# Midpoint error of a half-capacitance dummy cell

## Model and conventions

A sense amplifier compares two bitlines. The data line is connected to the addressed storage cell, the reference line to a dummy cell. Voltages are measured from ground. The results hold under these premises:

1. Each bitline has a constant capacitance $C_b$ to nodes at fixed potential, amplifier input included. The two lines are not coupled to each other.
2. Both lines are precharged to $V_{DD}>0$ and float from then on.
3. The cell is a constant capacitance $C_s$ between its storage node and a plate at fixed potential. A full one is a node voltage $V_{DD}$, a full zero a node voltage $0$.
4. The dummy is built in the same way, with capacitance $C_d$. Its node is reset to $V_d$ before each read. "Empty" means $V_d=0$.
5. An access transistor is an open circuit when off and a constant resistance $R$ when on. Switching injects no charge, and no charge leaks during a read.
6. The amplifier acts after both lines have settled. It reports a one if the data line lies above the reference line, and a zero otherwise.

Unless a problem says otherwise, the stored levels are full, the dummy is empty with $C_d=C_s/2$, and the amplifier has no offset. The capacitance ratio is

$$r=\frac{C_b}{C_s}>0 .$$

## Problem 1. Charge sharing

A capacitor $C$ with its node at $V_n$ is connected at $t=0$ to a precharged bitline. Find the settled line voltage and the time constant.

**Solution.** Let $v_b(t)$ and $v_n(t)$ be the line and node voltages. The current through $R$ leaves the line and enters the node:

$$C_b\frac{dv_b}{dt}=-\frac{v_b-v_n}{R},\qquad C\frac{dv_n}{dt}=\frac{v_b-v_n}{R}.$$

The plate potential is constant and does not enter. Adding the equations shows that $C_bv_b+Cv_n$ keeps its initial value $C_bV_{DD}+CV_n$. Dividing each by its capacitance and subtracting shows that $v_b-v_n$ decays as $e^{-t/\tau}$, with

$$\tau=R\,\frac{C_bC}{C_b+C}.$$

Both voltages therefore approach a common value, fixed by the conserved sum:

$$V_f(C,V_n)=\frac{C_bV_{DD}+CV_n}{C_b+C}=V_{DD}-\frac{C}{C_b+C}\,(V_{DD}-V_n). \tag{1}$$

The line follows $v_b=V_f+(V_{DD}-V_f)e^{-t/\tau}$. The settled value is independent of $R$, linear in $V_n$ and nonlinear in $C$.

## Problem 2. The two levels and their midpoint

Find the data-line levels $V_1$ and $V_0$ for a one and a zero. Which reference makes the smaller of the two read signals as large as possible?

**Solution.** Put $C=C_s$ in (1). A change of the stored voltage reaches the line multiplied by the transfer ratio

$$T=\frac{C_s}{C_b+C_s}=\frac{1}{r+1}.$$

A one is at the precharge voltage and moves no charge. A zero pulls the line down by $TV_{DD}$:

$$V_1=V_{DD},\qquad V_0=V_{DD}\,\frac{C_b}{C_b+C_s}. \tag{2}$$

Define the half separation $S$ and the midpoint $V_{\rm mid}$:

$$S=\frac{V_1-V_0}{2}=\frac{V_{DD}\,C_s}{2(C_b+C_s)},\qquad V_{\rm mid}=\frac{V_1+V_0}{2}=V_{DD}-S. \tag{3}$$

For a reference $V_{\rm ref}$ define the **midpoint error**

$$\delta=V_{\rm mid}-V_{\rm ref},$$

positive when the reference is too low. The read signals, each counted positive for a correct decision, are

$$S_1=V_1-V_{\rm ref}=S+\delta,\qquad S_0=V_{\rm ref}-V_0=S-\delta. \tag{4}$$

Their sum is $2S$, whatever the reference. The smaller one is $S-|\delta|$, which is largest at $\delta=0$. A reference with $\delta=0$ is called centred.

## Problem 3. The midpoint error

Find the reference produced by the empty dummy of capacitance $C_s/2$, and its midpoint error.

**Solution.** Put $C=C_s/2$ and $V_n=0$ in (1):

$$V_{\rm ref}=V_{DD}-\frac{V_{DD}\,C_s}{2(C_b+C_s/2)}=V_{DD}\,\frac{2r}{2r+1}. \tag{5}$$

Subtract this from the midpoint (3). The terms $V_{DD}$ cancel:

$$\delta=\frac{V_{DD}\,C_s}{2}\left[\frac{1}{C_b+C_s/2}-\frac{1}{C_b+C_s}\right].$$

Over the common denominator the bracket has the numerator $C_s/2$. Hence

$$\boxed{\;\delta=\frac{V_{DD}\,C_s^2}{4\,(C_b+C_s)(C_b+C_s/2)}=\frac{V_{DD}}{2(r+1)(2r+1)}\;} \tag{6}$$

Every factor is positive, so the reference lies **below** the midpoint. At given $V_{DD}$ the error depends on the capacitances through their ratio $r$. Division by $S=V_{DD}/[2(r+1)]$ gives the relative error

$$\frac{\delta}{S}=\frac{1}{2r+1}. \tag{7}$$

This is less than 1 for $r>0$. The levels are thus ordered as $V_0<V_{\rm ref}<V_{\rm mid}<V_1$, and an amplifier without offset reads both full levels correctly.

## Problem 4. Origin of the error

(a) Obtain the sign of $\delta$ from the charges taken off the lines. (b) Write $\delta$ as an integral over the curvature of the line drop as a function of capacitance. (c) Find the leading term for large $r$ and its ratio to (6).

**Solution.** (a) A zero takes the charge $Q_0=C_sV_0$ off the data line, and a one takes none. A centred reference requires the dummy to take $Q_0/2$ off its line. The dummy takes $Q_d=(C_s/2)V_{\rm ref}$. The excess lowers the reference line by $\delta$:

$$C_b\,\delta=Q_d-\frac{Q_0}{2}=\frac{C_s}{2}\,(V_{\rm ref}-V_0). \tag{8}$$

By (1) the smaller of two empty capacitors settles at the higher voltage, so $V_{\rm ref}>V_0$. Half the capacitance, charged to a higher voltage, takes more than half the charge, and $\delta>0$. With (4), equation (8) reads $2r\delta=S-\delta$, which reproduces (7).

(b) An empty capacitor $C$ lowers the line by

$$f(C)=\frac{V_{DD}\,C}{C_b+C},\qquad f''(C)=-\frac{2V_{DD}\,C_b}{(C_b+C)^3}.$$

The drops for a one, the dummy and a zero are $f(0)=0$, $f(C_s/2)$ and $f(C_s)$. Therefore

$$\delta=-\tfrac12\left[f(0)-2f(C_s/2)+f(C_s)\right].$$

Integration by parts on each half of the interval shows that the bracket equals $\int_0^{C_s}\min(C,\,C_s-C)\,f''(C)\,dC$. Thus

$$\delta=V_{DD}\,C_b\int_0^{C_s}\frac{\min(C,\,C_s-C)}{(C_b+C)^3}\,dC. \tag{9}$$

The error is the height of the concave function $f$ above its chord at the middle of the interval. Replacing $f$ by its tangent $V_{DD}C/C_b$ sets the curvature to zero and loses the error altogether.

(c) For $r\to\infty$, (6) gives $r^2\delta\to V_{DD}/4$. The leading term and its ratio to (6) are

$$\delta_\infty=\frac{V_{DD}}{4r^2},\qquad \frac{\delta_\infty}{\delta}=1+\frac{3}{2r}+\frac{1}{2r^2}. \tag{10}$$

The leading term overestimates the error at every finite $r$. For large $r$ the error falls as $1/r^2$ and the signal $S$ as $1/r$.

## Problem 5. Unequal signals

(a) Find $S_1$ and $S_0$. (b) Find the largest $S_0$ attainable by choice of $r$. (c) Call a read valid if its signal is at least a required value $V_m>0$. Find the lowest supply at given $r$, and the allowed range of $r$ at given supply.

**Solution.** (a) Insert (6) in (4):

$$S_1=\frac{V_{DD}}{2r+1},\qquad S_0=\frac{V_{DD}\,r}{(r+1)(2r+1)},\qquad \frac{S_1}{S_0}=1+\frac1r. \tag{11}$$

The zero has the weaker signal. By (7) it loses the fraction $1/(2r+1)$ of the centred signal, and the one gains the same fraction.

(b) Differentiate:

$$\frac{dS_0}{dr}=V_{DD}\,\frac{1-2r^2}{(r+1)^2(2r+1)^2}.$$

The derivative changes from positive to negative at $r=1/\sqrt2$, where $S_0=(3-2\sqrt2)\,V_{DD}$. Below this ratio, a smaller bitline capacitance weakens the zero signal although it widens $V_1-V_0$. For $r\to0$ both the zero and the dummy pull their lines to ground, and $S_0\to0$.

(c) Both reads are valid if $S_0\ge V_m$, that is, if

$$V_{DD}\ge V_m\,\frac{(r+1)(2r+1)}{r}. \tag{12}$$

A centred reference needs $V_{DD}\ge2(r+1)V_m$. The midpoint error raises the lowest supply by the factor $1+1/(2r)$.

With $w=V_{DD}/V_m$, condition (12) becomes $2r^2-(w-3)r+1\le0$. It has positive solutions for $w\ge3+2\sqrt2$, namely

$$r_-\le r\le r_+,\qquad r_\pm=\frac{w-3\pm\sqrt{(w-3)^2-8}}{4}. \tag{13}$$

A centred reference allows $0<r\le w/2-1$. Since $r_++r_-=(w-3)/2$, the midpoint error lowers the upper limit by $1/2+r_-$.

## Problem 6. Trip level and retention

Let the stored voltage depart from the full levels. (a) Find the stored voltage $V^*$ at which the decision changes. (b) Between reads a constant current $I_L$ either discharges a stored one (case A) or charges a stored zero (case B), while the other level stays full. Find the time for which reads remain valid, given $V_m<S_0$. (c) What loss of the one level makes the two signals equal?

**Solution.** (a) The decision changes where $V_f(C_s,V^*)=V_{\rm ref}$. A stored voltage $V_{DD}/2$ puts the data line at $V_{\rm mid}$, and the slope of the line voltage against the stored voltage is $T$. Hence

$$V^*=\frac{V_{DD}}{2}-\frac{\delta}{T}=V_{DD}\,\frac{r}{2r+1}. \tag{14}$$

Referred to the storage node, the error is $r+1$ times as large as on the bitline.

(b) After a time $t$ the node has moved by $I_Lt/C_s$. The signal has then fallen by $TI_Lt/C_s=I_Lt/(C_b+C_s)$. It reaches $V_m$ at

$$t_A=\frac{(C_b+C_s)(S_1-V_m)}{I_L},\qquad t_B=\frac{(C_b+C_s)(S_0-V_m)}{I_L}. \tag{15}$$

A centred reference gives $t_c=(C_b+C_s)(S-V_m)/I_L$ in both cases. By (4) and (6),

$$t_A-t_c=t_c-t_B=\frac{(C_b+C_s)\,\delta}{I_L}=\frac{C_sV_{DD}}{2(2r+1)\,I_L}. \tag{16}$$

The low reference lengthens the retention of a decaying one and shortens that of a rising zero by the same time.

(c) A one stored at $V_{DD}-d$ has the signal $S_1-Td$. This equals $S_0$ when $Td=2\delta$, or

$$d=\frac{V_{DD}}{2r+1}. \tag{17}$$

For smaller losses the full zero remains the weaker of the two reads.

## Problem 7. Random amplifier offset

The amplifier adds to the line difference a Gaussian offset of mean zero and standard deviation $\sigma$, independent of the data. Full ones and full zeros are equally likely. Find the probability of a wrong decision and show that a centred reference minimises it.

**Solution.** Define the Gaussian tail

$$G(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-x^2/2}\,dx=\tfrac12\operatorname{erfc}\frac{z}{\sqrt2}.$$

A one is misread if the offset is below $-S_1$, a zero if it is above $S_0$. The two probabilities and their mean are

$$P_1=G\!\left(\frac{S+\delta}{\sigma}\right),\qquad P_0=G\!\left(\frac{S-\delta}{\sigma}\right),\qquad P=\frac{P_1+P_0}{2}. \tag{18}$$

Treat $\delta$ as free at fixed $S$. With $G'(z)=-e^{-z^2/2}/\sqrt{2\pi}$,

$$\frac{dP}{d\delta}=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left(-\frac{S^2+\delta^2}{2\sigma^2}\right)\sinh\frac{S\delta}{\sigma^2}.$$

The derivative has the sign of $\delta$. The minimum is therefore at $\delta=0$, with the value $P_c=G(S/\sigma)$, and the error (6) gives $P>P_c$.

## Problem 8. Centring the reference

Let $C_d$ and $V_d$ be free. (a) Centre the reference with an empty dummy. (b) Centre it with $C_d=C_s/2$. (c) Find the error left by each design if it is made for a ratio $r_0$ and used at a ratio $r$. (d) Find a dummy that is centred for every $C_b$.

**Solution.** By (1) and (3), the error of a general dummy is

$$\delta(C_d,V_d)=\frac{C_d\,(V_{DD}-V_d)}{C_b+C_d}-\frac{V_{DD}\,C_s}{2(C_b+C_s)}. \tag{19}$$

It vanishes when

$$2C_d\,(V_{DD}-V_d)(C_b+C_s)=V_{DD}\,C_s\,(C_b+C_d). \tag{20}$$

(a) With $V_d=0$, (20) reduces to $C_d(2C_b+C_s)=C_bC_s$. The required capacitance is less than $C_s/2$:

$$C_d=C_s\,\frac{r}{2r+1}. \tag{21}$$

(b) With $C_d=C_s/2$, (20) gives $V_{DD}-V_d=V_{DD}(C_b+C_s/2)/(C_b+C_s)$. The required reset voltage is

$$V_d=\frac{V_{DD}}{2(r+1)}=S. \tag{22}$$

(c) Evaluate (21) and (22) at $r_0$ and insert each in (19) with $C_b=rC_s$:

$$\delta_a=\frac{V_{DD}\,(r_0-r)}{2(r+1)\,[(2r_0+1)r+r_0]},\qquad \delta_b=\frac{V_{DD}\,(r_0-r)}{2(r_0+1)(r+1)(2r+1)}. \tag{23}$$

In both designs a bitline capacitance above the design value puts the reference above the midpoint.

(d) Both sides of (20) are linear in $C_b$. Equal slopes require $2C_d(V_{DD}-V_d)=V_{DD}C_s$. Equal constant terms then require $C_d=C_s$. The solution is therefore unique:

$$C_d=C_s,\qquad V_d=V_{DD}/2. \tag{24}$$

This dummy has the transfer ratio of the cell, and the linearity of (1) in $V_n$ maps the middle of the stored levels onto the middle of the line levels.

## Problem 9. Trench-capacitor embedded DRAM: levels

An embedded DRAM has $C_b/C_s=2$ and a supply of 1.2 V. Model its trench capacitor as a coaxial cylinder with a radial field and no contribution from the end faces. The assumed parameters are an inner radius $a$ of 40 nm, a dielectric thickness $b$ of 4 nm, a relative permittivity $\varepsilon_r$ of 10 and a depth $h$ of 3 µm. The empty dummy is a trench of the same cross-section and half the depth. Find the capacitances, the levels and the midpoint error of this model.

**Solution.** For a charge $Q$ on the inner electrode, Gauss's law gives the field $Q/(2\pi\varepsilon_r\varepsilon_0h\rho)$ at radius $\rho$, with $\varepsilon_0$ the vacuum permittivity. Integration from $a$ to $a+b$ gives the voltage, and so

$$C_s=\frac{2\pi\varepsilon_r\varepsilon_0\,h}{\ln(1+b/a)}.$$

The capacitance is proportional to the depth, so the half-depth dummy has $C_d=C_s/2$. The model has $C_s$ = 17.5 fF, $C_d$ = 8.76 fF and $C_b$ = 35.0 fF.

At $r=2$, equation (6) gives

$$\delta=\frac{V_{DD}}{2\cdot3\cdot5}=\frac{V_{DD}}{30},$$

which is 40 mV. Equations (2), (3), (5) and (11) give the levels and signals:

| Quantity | Fraction of $V_{DD}$ | Value in V |
|---|---|---|
| One level $V_1$ | $1$ | 1.200 |
| Midpoint $V_{\rm mid}$ | $5/6$ | 1.000 |
| Reference $V_{\rm ref}$ | $4/5$ | 0.960 |
| Zero level $V_0$ | $2/3$ | 0.800 |
| One signal $S_1$ | $1/5$ | 0.240 |
| Centred signal $S$ | $1/6$ | 0.200 |
| Zero signal $S_0$ | $2/15$ | 0.160 |

The error is $1/5$ of the centred signal, and $S_1/S_0=3/2$.

In terms of charge, the dummy takes 8.41 fC where a centred reference requires 7.00 fC. The excess of 1.40 fC, divided by $C_b$, returns $\delta$ as in (8). The leading term (10) would give 75 mV, too large by the factor $15/8$.

## Problem 10. Trench-capacitor embedded DRAM: margins

For the same model assume a required signal $V_m$ of 100 mV, a leakage current $I_L$ of 1 pA and an offset deviation $\sigma$ of 30 mV. Compare the half-capacitance dummy with a centred reference in (a) supply and capacitance limits, (b) retention and (c) wrong decisions. (d) Centre the reference, then let $C_b$ rise by an assumed 10 percent.

**Solution.** (a) By (12) the lowest supply is 0.750 V, against 0.600 V with a centred reference. At the given supply, (13) allows $r$ from 0.114 to 4.39, whereas a centred reference allows $r$ up to 5. The ratio 2 lies inside the range, and the zero signal exceeds $V_m$ by 60 mV.

Why does the half-capacitance dummy limit $r$ from both sides, when a centred reference limits it only from above? The plot shows the signals (11) and the centred signal $S$ against $r$ at $V_{DD}$ = 1.2 V, with the required signal $V_m$ = 100 mV. While $S_1$ and $S$ grow steadily as $r$ decreases, the zero signal peaks at 206 mV for $r=1/\sqrt2$ and so crosses $V_m$ twice, at $r_-$ = 0.114 and $r_+$ = 4.39.

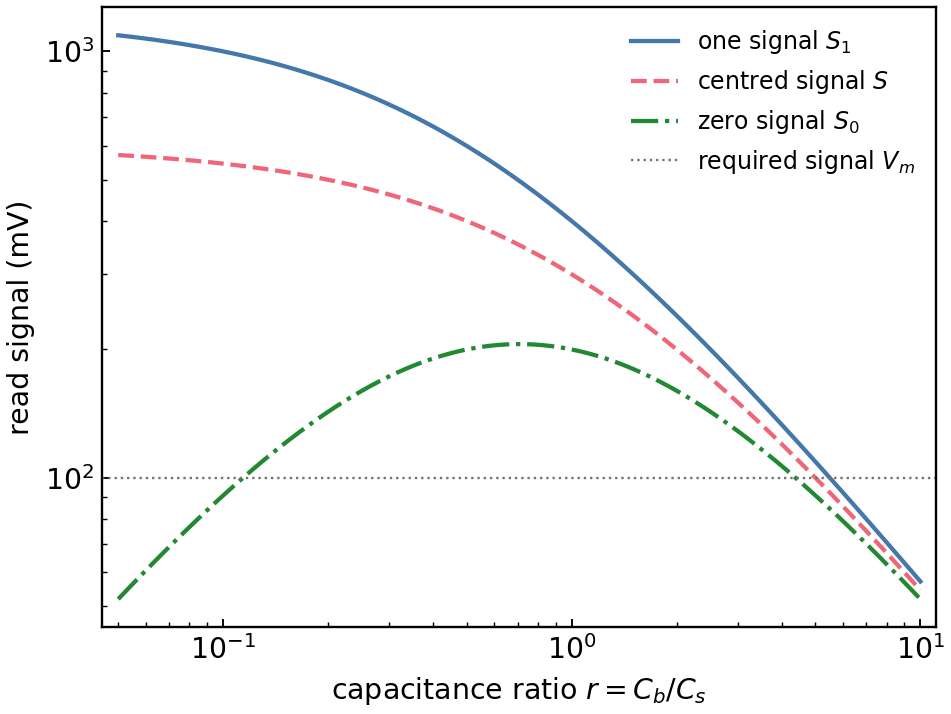

(b) By (14) the trip level is $2V_{DD}/5$, or 0.480 V, in place of 0.600 V. By (15) a decaying one stays valid for 7.35 ms and a rising zero for 3.15 ms. A centred reference gives 5.25 ms in either case, so the shift (16) is 2.10 ms. By (17) the two signals become equal once the one has lost 240 mV.

(c) The zero and one signals are 5.33 and 8 times $\sigma$, and the centred signal is 6.67 times $\sigma$. Equation (18) gives $P_0$ = 4.8 × 10⁻⁸ and $P_1$ = 6.2 × 10⁻¹⁶, with the mean $P$ = 2.4 × 10⁻⁸. A centred reference gives $P_c$ = 1.3 × 10⁻¹¹. In this model the midpoint error multiplies the probability of a wrong decision by 1800.

(d) Apply (21), (22) and (24) at $r_0=2$. The rise of $C_b$ takes $r$ to 2.20, where (23) gives the remaining errors.

- An empty dummy needs $C_d=2C_s/5$, or 7.00 fF. Its trench is 1.20 µm deep in place of 1.50 µm. After the rise its error is −2.88 mV.
- The half-depth dummy needs a reset to $V_{DD}/6$, or 200 mV. After the rise its error is −2.31 mV.
- A full-depth dummy reset to $V_{DD}/2$ stays centred after the rise.

At $C_b/C_s=2$, each of the three designs lifts the reference by $V_{DD}/30$, or 40 mV, above that of the empty half-capacitance dummy. The weaker read signal grows from 160 mV to 200 mV, a factor of $5/4$.